**Upset rate of a convex sensitive volume: the chord-length integral and the figure of merit**

A proton that crosses a memory cell can flip it by direct ionisation if it leaves enough charge in the sensitive volume. Two things decide this: the proton's energy loss per unit path and the length of its path inside the volume. The upset rate follows by averaging over both.

**1. Premises and conventions**

- The sensitive volume is a convex body with volume V and surface area S.
- The particle field is uniform and isotropic, and its LET spectrum is the same in every direction. Paths are straight and cross the whole body.
- L is the linear energy transfer (LET), the energy lost per unit path length. It is taken as constant along each crossing.
- φ(L) dL is the omnidirectional flux of particles with LET between L and L + dL: 4π times their intensity per unit area, time and solid angle. The integral flux F(L) is the flux of particles with LET above L.
- A crossing of chord length s yields the charge Q = kLs. Here k = e/w, where e is the elementary charge and w the energy spent per electron–hole pair. All of this charge is collected, and none arrives from outside the body.
- An upset occurs when Q > Q_c, the critical charge. R is the expected number of such crossings per unit time.

**2. How many particles enter**

Take a surface element dA and directions at angle θ to its inward normal. Particles in dL and in the solid angle dΩ enter through it at the rate

(φ dL / 4π) cos θ dA dΩ.

Over the inward hemisphere,

∫ cos θ dΩ = 2π ∫₀^{π/2} cos θ sin θ dθ = π.

Each element therefore admits φ dL dA/4. A straight line enters a convex body once, so summing over the surface counts every particle once. The total entry rate is (S/4) φ dL.

**3. The chord-length integral**

Among entering particles, entry points and directions carry the normalised weight cos θ dA dΩ/(πS). Angle brackets < > denote averages with this weight, and C(s > x) is the fraction of entries whose chord exceeds x.

A particle of LET L causes an upset if s > Q_c/(kL). Since the spectrum does not depend on direction, L and s are independent, and

R = (S/4) ∫₀^∞ φ(L) C(s > Q_c/(kL)) dL.  (1)

The same weight gives the mean chord. For a fixed direction, cos θ dA is an element of the body's projected area, so ∫ s cos θ dA = V. Integrating over all 4π of direction gives 4πV. Division by πS yields

<s> = 4(V/S).

**4. An inverse-square spectrum**

The condition s > Q_c/(kL) is the same as L > Q_c/(ks). The quantities averaged in (1) are non-negative, so the LET integral may be done before the chord average:

R = (S/4) <F(Q_c/(ks))>.  (2)

Let F(L) = K/L², which means φ(L) = 2(K/L³). Then F(Q_c/(ks)) = K k² s²/Q_c², and

R₀ = S K k² <s²> / (4 Q_c²).  (3)

The rate depends on the second moment of the chord, not on its mean alone.

**5. The second moment for a rectangular slab**

Let the body have sides a and b and thickness c. For a displacement **x** of length ℓ, let O(**x**) be the volume common to the body and its copy shifted by **x**. A chord of length s parallel to **x** contributes s − ℓ to this overlap if s > ℓ, and nothing otherwise. Integrating over ℓ gives

∫₀^s (s − ℓ) dℓ = s²/2.

Integrating also over projected area and direction, with total weight πS, gives

πS <s²>/2 = ∫ dΩ ∫₀^∞ O dℓ = ∫ O(**x**)/|**x**|² d³x,

because d³x = ℓ² dℓ dΩ. For the slab, O = (a − |x|)(b − |y|)(c − |z|) as long as all three factors are positive, and zero otherwise.

Use polar coordinates r, ψ in the plane and write T = (a − r|cos ψ|)(b − r|sin ψ|). Let r_max(ψ) be the radius at which T first vanishes, and define

G(z) = ∫₀^{2π} dψ ∫₀^{r_max} r T/(r² + z²) dr.

Since z and −z contribute equally,

S <s²> = (4/π) ∫₀^c (c − z) G(z) dz ≡ 4abc² Λ.  (4)

This defines the dimensionless factor Λ. Inserting (4) in (3) gives

R₀ = K k² Λ · abc²/Q_c².  (5)

**6. Why Λ is a logarithm**

Split T into ab and the remainder T − ab. The first part contributes (ab/2) ln(1 + r_max²/z²) to the radial integral. For small z this is ab ln(1/z) plus a bounded term, with lengths measured in a fixed unit. For the second part, 0 ≤ ab − T ≤ (a + b)r, so its contribution is at most (a + b)r_max in magnitude and also stays bounded.

Hence G(z) = 2πab ln(1/z) plus a bounded term. For fixed a and b, Λ differs from ln(a/c) by a bounded amount as c → 0. Equation (5) is therefore the figure of merit abc²/Q_c², multiplied by Kk² and a logarithm of the aspect ratio.

For a square slab, a = b, the additive constant can be found. Put h = c/a and ζ = z/a. Symmetry reduces the azimuth to eight equal sectors, 0 < ψ < π/4, in which r_max = a/cos ψ. The radial integral, divided by a², is

I(ψ, ζ) = ½(1 − ζ² sin ψ cos ψ) ln[1 + 1/(ζ cos ψ)²] − 1 − ½ tan ψ + ζ(cos ψ + sin ψ) arctan[1/(ζ cos ψ)].

With ζ = hu, equation (4) becomes

Λ = (8/π) ∫₀¹ (1 − u) ∫₀^{π/4} I(ψ, hu) dψ du.  (6)

As ζ → 0, I approaches ln(1/ζ) + ln(1/cos ψ) − 1 − ½ tan ψ. Two integrals are then needed:

2∫₀¹ (1 − u) ln(1/u) du = 3/2 and ∫₀^{π/4} tan ψ dψ = ½ ln 2.

With J = ∫₀^{π/4} ln(1/cos ψ) dψ, the thin-slab limit is

Λ → ln(a/c) + B, B = 1/2 + (4/π)J − (ln 2)/π = 0.389.  (7)

The plot below shows Λ for a square slab against the aspect ratio a/c, from the full integral (6) and from the thin-slab form (7). On the logarithmic axis the thin-slab form is a straight line. The full result lies above it for a cube, a/c = 1, and approaches it as the slab becomes thinner.

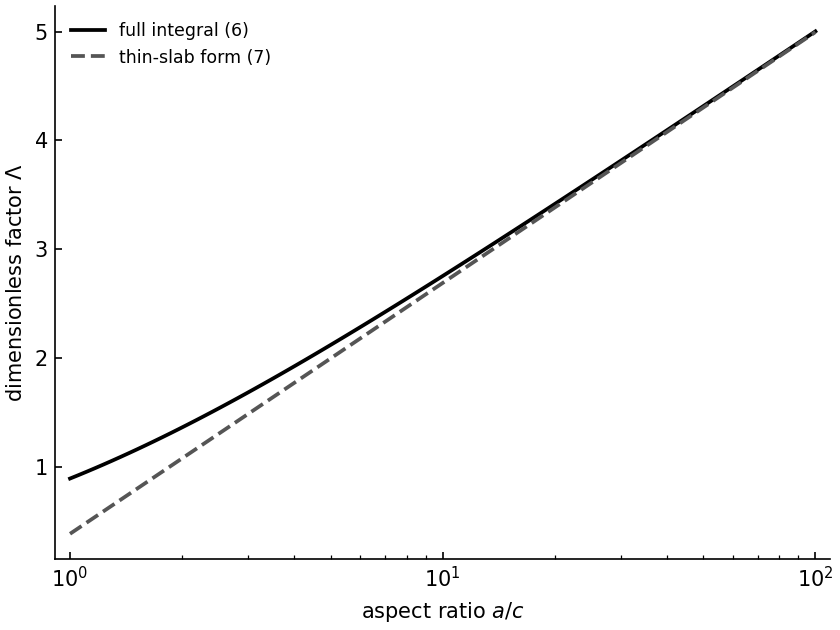

A scaling rule follows from (5). If a, b and c all shrink by one factor, Λ is unchanged and abc² falls as the fourth power of that factor. At fixed K and k, the rate per cell then stays constant if Q_c falls as the square of the factor.

**7. The Bragg peak ends the spectrum**

The LET of a proton has a maximum L_m, the Bragg peak, so an inverse-square spectrum must stop there. Take

F(L) = K(1/L² − 1/L_m²) for L < L_m, and F(L) = 0 above.

This F counts protons on both the low-energy and the high-energy side of the peak. Define s_m = Q_c/(kL_m), the shortest chord on which a proton at the peak can deposit the critical charge. For s > s_m, F(Q_c/(ks)) = (Kk²/Q_c²)(s² − s_m²); for shorter chords it is zero. Both cases are contained in s² − min(s, s_m)², so (2) gives

R = [S K k²/(4Q_c²)] [<s²> − <min(s, s_m)²>].  (8)

The subtracted average lies between 0 and s_m². Therefore

R₀(1 − s_m²/<s²>) ≤ R ≤ R₀.  (9)

**8. Numerical illustration: low-energy protons**

Consider a model semiconductor memory cell. All of the following values are assumed:

- sides a = b = 100 nm and thickness c = 10 nm;
- pair energy w = 4 eV;
- critical charge Q_c equal to 125 elementary charges;
- LET at the Bragg peak L_m = 100 eV/nm;
- omnidirectional flux of protons with LET above L_m/2 equal to 0.01 cm⁻² s⁻¹;
- an array of 10⁹ cells.

The spectrum of section 7 gives F(L_m/2) = K(4/L_m² − 1/L_m²), so K = F(L_m/2) L_m²/3.

The shortest upsetting chord is s_m = Q_c w/(eL_m) = 5.00 nm, which is less than the thickness. A proton at the peak can therefore upset the cell at normal incidence.

The longest chord is the diagonal √(2a² + c²). On it a proton at the peak loses 14.2 keV, and the constant-LET premise takes L as unchanged over this loss.

Equation (6) gives Λ = 2.76; the thin-slab form (7) gives 2.69. With S = 2a² + 4ac, equation (4) gives a root-mean-square chord of 21.4 nm.

Using Λ from (6), equation (5) gives R₀ = 3.67 × 10⁻¹² s⁻¹ per cell. The factor 1 − s_m²/<s²> in (9) is 0.946. For the whole array over 3600 s, the expected number of upsets N therefore satisfies

12.5 ≤ N ≤ 13.2.